\section*{Carbon compensation of SiGeC with 10\% Ge on Si}

\subsection*{Problem}

A coherent Si$_{1-x-y}$Ge$_x$C$_y$ film with $x=0.10$ lies on a Si(001) substrate. Here $x$ and $y$ are fractions of all atoms. The model uses these assumed cubic lattice parameters, all at one temperature:
\begin{equation}
\begin{aligned}
a_{\mathrm{Si}}&=5.43\,\text{\AA}, & a_{\mathrm{Ge}}&=5.66\,\text{\AA},\\
a_{\mathrm{SiC}}&=4.36\,\text{\AA}, & a_{\mathrm{C}}&=3.57\,\text{\AA}.
\end{aligned}
\end{equation}
The relaxed lattice parameter of the film is taken as
\begin{equation}
a(x,y)=a_{\mathrm{Si}}+\delta x+sy+by^2,\qquad \delta=a_{\mathrm{Ge}}-a_{\mathrm{Si}}.
\end{equation}
At $x=0$ this law passes through Si ($y=0$), cubic SiC ($y=1/2$) and diamond ($y=1$).

\begin{enumerate}
\item[(a)] Find $s$ and $b$. [4 marks]
\item[(b)] Find the dilute Ge:C compensation ratio, and compare it with that of a straight line from Si to diamond. [4 marks]
\item[(c)] Find the carbon fraction that removes the misfit. [4 marks]
\item[(d)] Carbon is instead dosed by the straight line. Find the in-plane strain $f=(a_{\mathrm{Si}}-a)/a$, positive in tension. [4 marks]
\end{enumerate}

\subsection*{Solution}

\textbf{(a)} The SiC and diamond points require
\begin{equation}
\frac{s}{2}+\frac{b}{4}=a_{\mathrm{SiC}}-a_{\mathrm{Si}},\qquad s+b=a_{\mathrm{C}}-a_{\mathrm{Si}}.
\end{equation}
Four times the first equation minus the second gives $s$, and the second then gives $b$:
\begin{equation}
\begin{aligned}
s&=4a_{\mathrm{SiC}}-3a_{\mathrm{Si}}-a_{\mathrm{C}}=-2.42\,\text{\AA},\\
b&=2(a_{\mathrm{Si}}+a_{\mathrm{C}})-4a_{\mathrm{SiC}}=0.560\,\text{\AA}.
\end{aligned}
\end{equation}
Since $\partial a/\partial y=s+2by$, $s$ is the dilute slope.

\textbf{(b)} Zero misfit means $a(x,y)=a_{\mathrm{Si}}$, so
\begin{equation}
\delta x+sy+by^2=0.
\end{equation}
Division by $y$ and the limit $y\to0$ give, with $\delta=0.230\,\text{\AA}$,
\begin{equation}
r=\frac{x}{y}=-\frac{s}{\delta}=\frac{2.42\,\text{\AA}}{0.230\,\text{\AA}}=10.5.
\end{equation}
The straight line has slope $a_{\mathrm{C}}-a_{\mathrm{Si}}=s+b$, hence
\begin{equation}
r_{\mathrm{lin}}=\frac{a_{\mathrm{Si}}-a_{\mathrm{C}}}{\delta}=\frac{1.86\,\text{\AA}}{0.230\,\text{\AA}}=8.09.
\end{equation}
The SiC point raises the ratio by $b/\delta=2.43$.

\textbf{(c)} The smaller root of the quadratic, with its numerator rationalised, is
\begin{equation}
y=\frac{2\delta x}{-s+\sqrt{s^2-4b\delta x}}=0.00953=0.953\%.
\end{equation}
Numerator and denominator are both in \AA, so $y$ is a pure number. The roots sum to $-s/b$; the other root is therefore 4.31, which exceeds 1 and is no composition.

\textbf{(d)} The straight line prescribes
\begin{equation}
y_{\mathrm{lin}}=\frac{\delta x}{a_{\mathrm{Si}}-a_{\mathrm{C}}}=1.24\%.
\end{equation}
Insertion of $\delta x=-(s+b)y_{\mathrm{lin}}$ into the quadratic law leaves
\begin{equation}
a-a_{\mathrm{Si}}=-b\,y_{\mathrm{lin}}(1-y_{\mathrm{lin}})=-0.00684\,\text{\AA}.
\end{equation}
The strain is therefore
\begin{equation}
f=\frac{b\,y_{\mathrm{lin}}(1-y_{\mathrm{lin}})}{a_{\mathrm{Si}}-b\,y_{\mathrm{lin}}(1-y_{\mathrm{lin}})}=0.126\%.
\end{equation}
It is positive: in this model the straight line prescribes too much carbon and puts the film in tension.

Part (d) is illustrated by the in-plane strain plotted against the carbon fraction at fixed $x=0.10$, for the quadratic law and for the straight line from Si to diamond. The quadratic law reaches zero misfit at the smaller carbon fraction, $y=0.953\%$; at $y_{\mathrm{lin}}=1.24\%$, where the straight line crosses zero, it already gives a tensile strain of 0.126\%.

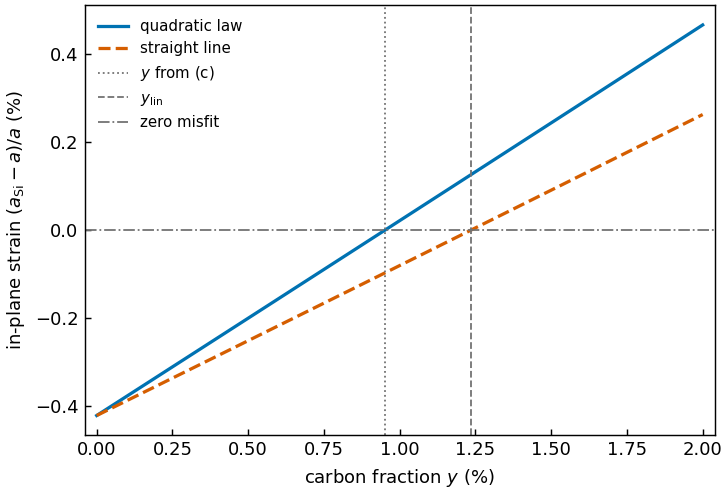

